# The Oliveira–Gross–Kohn theorem

## Statement

**Conventions.** Electrons with spin ↑, ↓ live on a grid of $M$ points $r$, with $\{\psi_\sigma(r),\psi^\dagger_{\sigma'}(r')\}=\delta_{\sigma\sigma'}\delta_{rr'}$. Volume elements are absorbed in the fields, so sums stand for integrals. The density and pair operators are

$$\hat n(r)=\sum_\sigma\psi_\sigma^\dagger(r)\psi_\sigma(r),\qquad \hat\chi(r,r')=\psi_\uparrow(r)\psi_\downarrow(r').$$

Let $u=v-\mu$, let $D=\Delta_{\rm ext}$ be the external pairing field, and let $K$ be the Hermitian operator of kinetic energy plus interaction. The grand-canonical Hamiltonian is

$$H=K+\sum_r u(r)\hat n(r)-\sum_{rr'}\left[D^*(r,r')\hat\chi(r,r')+\text{h.c.}\right].$$

At temperature $T>0$ the equilibrium state is $\rho_{\rm eq}=e^{-H/k_BT}/Z$, with grand potential $\Omega_{\rm eq}=-k_BT\ln Z$. Write $n=\langle\hat n\rangle$ and $\chi=\langle\hat\chi\rangle$.

**Theorem.** For fixed $K$ and fixed $T>0$:

1. Different fields $(u,D)$ give different equilibrium densities $(n,\chi)$.
2. There is a functional $F[n,\chi]$, set by $K$ and $T$ and independent of $u$ and $D$, such that
$$\Omega[n,\chi]=F[n,\chi]+\sum_r u\,n-\sum_{rr'}\left(D^*\chi+\text{c.c.}\right)$$
has the minimum $\Omega_{\rm eq}$, attained at the equilibrium densities and nowhere else.

Problems 1 to 3 prove the theorem. Problem 4 gives the map and its inverse in closed form for one pair of states. Problems 5 and 6 apply it to the reduced BCS model.

## Problem 1: the Gibbs principle

Show that every density matrix $\rho$ obeys

$$\Omega[\rho]\equiv\mathrm{Tr}\,\rho\,(H+k_BT\ln\rho)\ \ge\ \Omega_{\rm eq},$$

with equality if and only if $\rho=\rho_{\rm eq}$.

**Solution.** Since $H=-k_BT\ln\rho_{\rm eq}+\Omega_{\rm eq}$,

$$\Omega[\rho]-\Omega_{\rm eq}=k_BT\,\mathrm{Tr}\,\rho\,(\ln\rho-\ln\rho_{\rm eq}).$$

Let $\rho|i\rangle=p_i|i\rangle$ and $\rho_{\rm eq}|j\rangle=q_j|j\rangle$, with $q_j>0$. Both traces are 1, so $\sum_{ij}|\langle i|j\rangle|^2(q_j-p_i)=0$ may be added:

$$\mathrm{Tr}\,\rho\,(\ln\rho-\ln\rho_{\rm eq})=\sum_{ij}|\langle i|j\rangle|^2\left(p_i\ln\frac{p_i}{q_j}-p_i+q_j\right).$$

Each bracket is non-negative and vanishes if and only if $p_i=q_j$. Equality therefore requires $(p_i-q_j)\langle i|j\rangle=0$ for all $i,j$. These numbers are the matrix elements $\langle i|\rho-\rho_{\rm eq}|j\rangle$, so $\rho=\rho_{\rm eq}$.

## Problem 2: different fields, different states

Show that $(u,D)\neq(u',D')$ implies $\rho_{\rm eq}\neq\rho'_{\rm eq}$.

**Solution.** Suppose the two states agree. Their logarithms then show that $H-H'=c$ is a number. The operator $K$ cancels. With $\delta u=u-u'$ and $\delta D=D-D'$, the difference acts on the vacuum as

$$(H-H')|0\rangle=-\sum_{rr'}\delta D(r,r')\,\psi_\downarrow^\dagger(r')\psi_\uparrow^\dagger(r)|0\rangle=c\,|0\rangle.$$

The pair states on the left are orthonormal and orthogonal to the vacuum. Hence $c=0$ and $\delta D=0$. What remains, $\sum_r\delta u(r)\hat n(r)=0$, acts on $\psi_\uparrow^\dagger(r)|0\rangle$ and gives $\delta u(r)=0$ at every point. This contradicts the premise.

The vacuum fixes $c$, so $u$ is determined without a free constant. A common shift of $v$ and $\mu$ leaves $u$ unchanged.

## Problem 3: from states to densities

Show that two different sets of fields obey

$$\sum_r\delta u\,\delta n-2\,\mathrm{Re}\sum_{rr'}\delta D^*\,\delta\chi<0,$$

where $\delta n=n-n'$ and $\delta\chi=\chi-\chi'$. Deduce both parts of the theorem.

**Solution.** By Problem 2 the state $\rho'_{\rm eq}$ differs from $\rho_{\rm eq}$, so the inequality of Problem 1 is strict:

$$\Omega_{\rm eq}<\mathrm{Tr}\,\rho'_{\rm eq}(H+k_BT\ln\rho'_{\rm eq})=\Omega'_{\rm eq}+\sum_r\delta u\,n'-2\,\mathrm{Re}\sum_{rr'}\delta D^*\chi'.$$

Exchanging the two systems gives

$$\Omega'_{\rm eq}<\Omega_{\rm eq}-\sum_r\delta u\,n+2\,\mathrm{Re}\sum_{rr'}\delta D^*\chi.$$

The sum of both lines is the stated inequality. If $\delta n=0$ and $\delta\chi=0$, it would read $0<0$. Different fields therefore have different densities, which is part 1.

For part 2, define for all $(n,\chi)$ that belong to some density matrix

$$F[n,\chi]=\min_{\rho\to(n,\chi)}\mathrm{Tr}\,\rho\,(K+k_BT\ln\rho).$$

The minimum exists because the allowed $\rho$ form a compact set and the trace is continuous. Neither $u$ nor $D$ enters. The field terms take the same value for all $\rho$ with given $(n,\chi)$, so

$$\Omega[n,\chi]=\min_{\rho\to(n,\chi)}\Omega[\rho]\ge\Omega_{\rm eq}.$$

By Problem 1, equality requires the minimising $\rho$ to be $\rho_{\rm eq}$, hence $(n,\chi)$ to be the equilibrium densities.

## Problem 4: one pair of states, solved in both directions

Take $M=1$, $K=0$, $u=\xi$, and write $\nu=n/2$, $b=\psi_\uparrow\psi_\downarrow$, $E=\sqrt{\xi^2+|D|^2}$. Show that

$$\Omega_1(\xi,D)=\xi-2k_BT\ln\left(2\cosh\frac{E}{2k_BT}\right),$$

$$\nu=\frac12\left(1-\frac{\xi}{E}\tanh\frac{E}{2k_BT}\right),\qquad \chi=\frac{D}{2E}\tanh\frac{E}{2k_BT}.$$

With $a=\tfrac12-\nu$ and $q=\sqrt{a^2+|\chi|^2}$, where $0<q<\tfrac12$, show that the inverse map and the functional are

$$E=2k_BT\,\mathrm{artanh}(2q),\qquad \xi=\frac{Ea}{q},\qquad D=\frac{E\chi}{q},$$

$$F_1=2k_BT\left[f\ln f+(1-f)\ln(1-f)\right],\qquad f=\tfrac12-q.$$

**Solution.** The two singly occupied states have energy $\xi$. In the basis $|0\rangle$, $b^\dagger|0\rangle$ the Hamiltonian is

$$\begin{pmatrix}0&-D^*\\-D&2\xi\end{pmatrix},$$

with eigenvalues $\xi\pm E$. Hence $Z=2e^{-\xi/k_BT}\left[1+\cosh(E/k_BT)\right]=4e^{-\xi/k_BT}\cosh^2(E/2k_BT)$, which gives $\Omega_1$. The densities follow from $2\nu=\partial\Omega_1/\partial\xi$ and $\chi=-\partial\Omega_1/\partial D^*$.

These densities say $a=\xi q/E$ and $\chi=Dq/E$ with $2q=\tanh(E/2k_BT)$, which is the inverse map. Finally,

$$F_1=\Omega_1-2\xi\nu+2\,\mathrm{Re}\,D^*\chi=2Eq-2k_BT\ln\left(2\cosh\frac{E}{2k_BT}\right).$$

Inserting $E/k_BT=\ln[(1-f)/f]$ and $2\cosh(E/2k_BT)=[f(1-f)]^{-1/2}$ gives the stated form.

## Problem 5: the reduced BCS functional

Let $k$ label $M$ pairs of states $(k\uparrow,-k\downarrow)$, with $b_k=c_{k\uparrow}c_{-k\downarrow}$, $B=\sum_kb_k$ and $K=-gB^\dagger B$, $g>0$. The fields are $\xi_k$, coupled to the occupation of pair $k$, and a common $D\ge0$, coupled to every $b_k$. Write $\nu_k$ for the mean occupation per state, $\chi_k=\langle b_k\rangle$ and $P=\sum_k\chi_k$. Problems 1 to 3 carry over with $k$ in place of $r$, because they use the linear coupling of the fields and the action on the vacuum, on pair states and on one-electron states.

Show that a search over product states $\prod_k\rho_k$ gives, to leading order in $M$ at fixed $gM$,

$$F_{\rm BCS}=\sum_kF_1(\nu_k,\chi_k)-g|P|^2\ \ge\ F,$$

and that for $D>0$ the minimum of $\Omega_{\rm BCS}$ is unique, with $\chi_k$ given by Problem 4 for the effective field $\Delta>0$ that solves

$$\Delta=D+g\sum_k\frac{\Delta}{2E_k}\tanh\frac{E_k}{2k_BT},\qquad E_k=\sqrt{\xi_k^2+\Delta^2}.$$

**Solution.** Take each $\rho_k$ to be the state of Problem 4 with densities $(\nu_k,\chi_k)$. Then

$$\langle B^\dagger B\rangle=|P|^2+\sum_k\left(\langle b_k^\dagger b_k\rangle-|\chi_k|^2\right).$$

Each bracket lies between 0 and 1. Dropping the sum therefore raises the energy by at most $gM$, which is at most $g$ per pair and vanishes for $M\to\infty$ at fixed $gM$. The restricted search and the dropped term both raise the functional, so $F_{\rm BCS}\ge F$.

For the minimum, use

$$-g|P|^2=\min_S\left[g|S|^2-g(S^*P+SP^*)\right],$$

which holds because the bracket exceeds the left side by $g|S-P|^2$. With $\Delta=D+gS$, the densities now see independent pairs in the field $\Delta$. Problem 3 minimises each pair to $\Omega_1(\xi_k,\Delta)$, so

$$\min\Omega_{\rm BCS}=\min_\Delta\left[\sum_k\Omega_1(\xi_k,\Delta)+\frac{|\Delta-D|^2}{g}\right].$$

For given $|\Delta|$ and $D>0$ the last term is least at real $\Delta\ge0$. The slope at $\Delta=0$ is $-2D/g<0$, and the bracket grows without bound for large $\Delta$, so a minimum lies at some $\Delta>0$. There the derivative vanishes:

$$\frac D\Delta=1-g\sum_k\frac{1}{2E_k}\tanh\frac{E_k}{2k_BT}.$$

The left side falls and the right side rises with $\Delta$, so the root is unique. Multiplication by $\Delta$ gives the gap equation.

**The case $D=0$.** The bracket then depends on $|\Delta|$ alone. If its minimum lies at $|\Delta|>0$, every phase of $\Delta$ is a minimum, and one set of fields has many $\chi_k$. The inverse direction stays single-valued: the densities fix $\Delta$ by Problem 4, and then $D=\Delta-gP$. In the full model at finite $M$, $H$ conserves the electron number at $D=0$ while $b_k$ lowers it by 2, so $\chi_k=0$. Since $e^{-H/k_BT}$ is then a finite matrix, continuous in $D$, also $\chi_k\to0$ for $D\to0^+$. At finite $M$, a pair amplitude that $F_{\rm BCS}$ keeps at $D\to0^+$ is thus a result of the approximation.

## Problem 6: the model with the Debye temperature of aluminium

Spread the levels $\xi_k$ with an assumed constant density $N_0$ over $|\xi|<k_B\theta_D$, with $\theta_D=$ 428 K for Al (compiled value, Wikipedia, temperature not stated). Take the assumed coupling $\lambda=gN_0=$ 0.17.

(a) Find the gap $\Delta_0$ for $T\to0$ and the temperature $T_c$ below which $\Delta$ survives $D\to0^+$.

(b) At $T=$ 2 K, find the pairing fields $D$ that sustain $\Delta=$ 0.1, 0.2 and 0.4 meV.

(c) Test the minimum for the middle case.

**Results.** The model has $\Delta_0=$ 0.206 meV and $T_c=$ 1.35 K. The fields for (b) are:

| $\Delta$ (meV) | $P/N_0$ (meV) | $D$ (meV) |
|---|---|---|
| 0.1 | 0.546 | 0.00724 |
| 0.2 | 1.07 | 0.0177 |
| 0.4 | 2.03 | 0.0550 |

These are values of the model, since they rest on the assumed $\lambda$ and level density.

**Solution.** With the sum turned into an integral, the gap equation is

$$D=\Delta\left[1-\lambda J(\Delta,T)\right],\qquad J=\int_0^{k_B\theta_D}\frac{d\xi}{E}\tanh\frac{E}{2k_BT}.$$

(a) For $T\to0$ the integral is $J=\mathrm{arsinh}(k_B\theta_D/\Delta)$. The condition $\lambda J=1$ gives

$$\Delta_0=\frac{k_B\theta_D}{\sinh(1/\lambda)},$$

with the cutoff $k_B\theta_D=$ 36.9 meV. At finite $T$, $J$ falls with $\Delta$, so a non-zero root survives $D\to0^+$ if and only if $\lambda J(0,T)>1$. Integration by parts with $X=\theta_D/2T$ gives

$$J(0,T)=\int_0^X\frac{\tanh y}{y}\,dy=\tanh X\,\ln X-\int_0^X\frac{\ln y}{\cosh^2y}\,dy\ \to\ \ln\frac{4e^{\gamma}X}{\pi}$$

for large $X$, where $\gamma$ is Euler's constant. Setting $\lambda J(0,T_c)=1$ yields

$$T_c=\frac{2e^\gamma}{\pi}\,\theta_D\,e^{-1/\lambda}.$$

Put back into the full integral, this $T_c$ satisfies $\lambda J(0,T_c)=1$ within one part in a million.

(b) The chosen temperature lies above $T_c$, so each $\Delta>0$ needs a field $D>0$. The substitution $\xi=\Delta\sinh s$ gives

$$J=\int_0^{\mathrm{arsinh}(k_B\theta_D/\Delta)}\tanh\left(\frac{\Delta\cosh s}{2k_BT}\right)ds.$$

The table follows from $P/N_0=\Delta J$ and $D=\Delta-\lambda P/N_0$. This is the inverse map for $F_{\rm BCS}$, from $\Delta$ to $D$ at given $\xi_k$, and the three values of $\Delta$ have three different fields.

The pairing field $D$ is plotted against the effective field $\Delta$ it sustains, at 2 K and at 1 K, with $\lambda=$ 0.17 and $\theta_D=$ 428 K held fixed. Above $T_c$ the field is positive for every $\Delta>0$ and vanishes only with $\Delta$. Below $T_c$ the curve crosses $D=0$ at a non-zero $\Delta$, the gap that survives $D\to0^+$; its negative part lies outside the range $D\ge0$ of Problem 5.

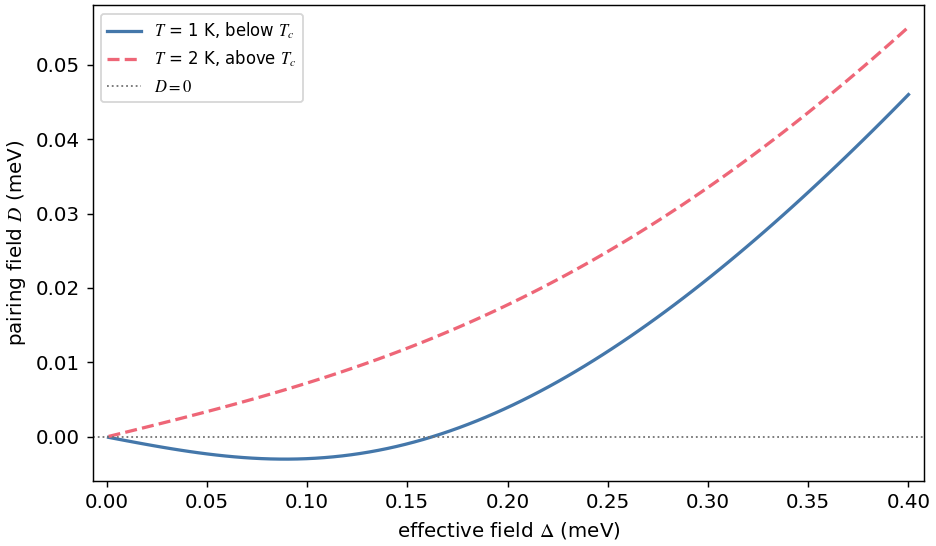

(c) Up to a constant, the grand potential of Problem 5 at a trial gap $x$ is

$$\frac{\Omega(x)}{N_0}=-4k_BT\int_0^{k_B\theta_D}\ln\left(2\cosh\frac{\sqrt{\xi^2+x^2}}{2k_BT}\right)d\xi+\frac{(x-D)^2}{\lambda}.$$

Keep $D$ at its value for $\Delta=$ 0.2 meV. The excess $[\Omega(x)-\Omega(\Delta)]/(N_0\Delta^2)$ is 0.00740 at $x=$ 0.9 $\Delta$ and 0.00782 at $x=$ 1.1 $\Delta$. Both are positive, as the minimum at $x=\Delta$ requires.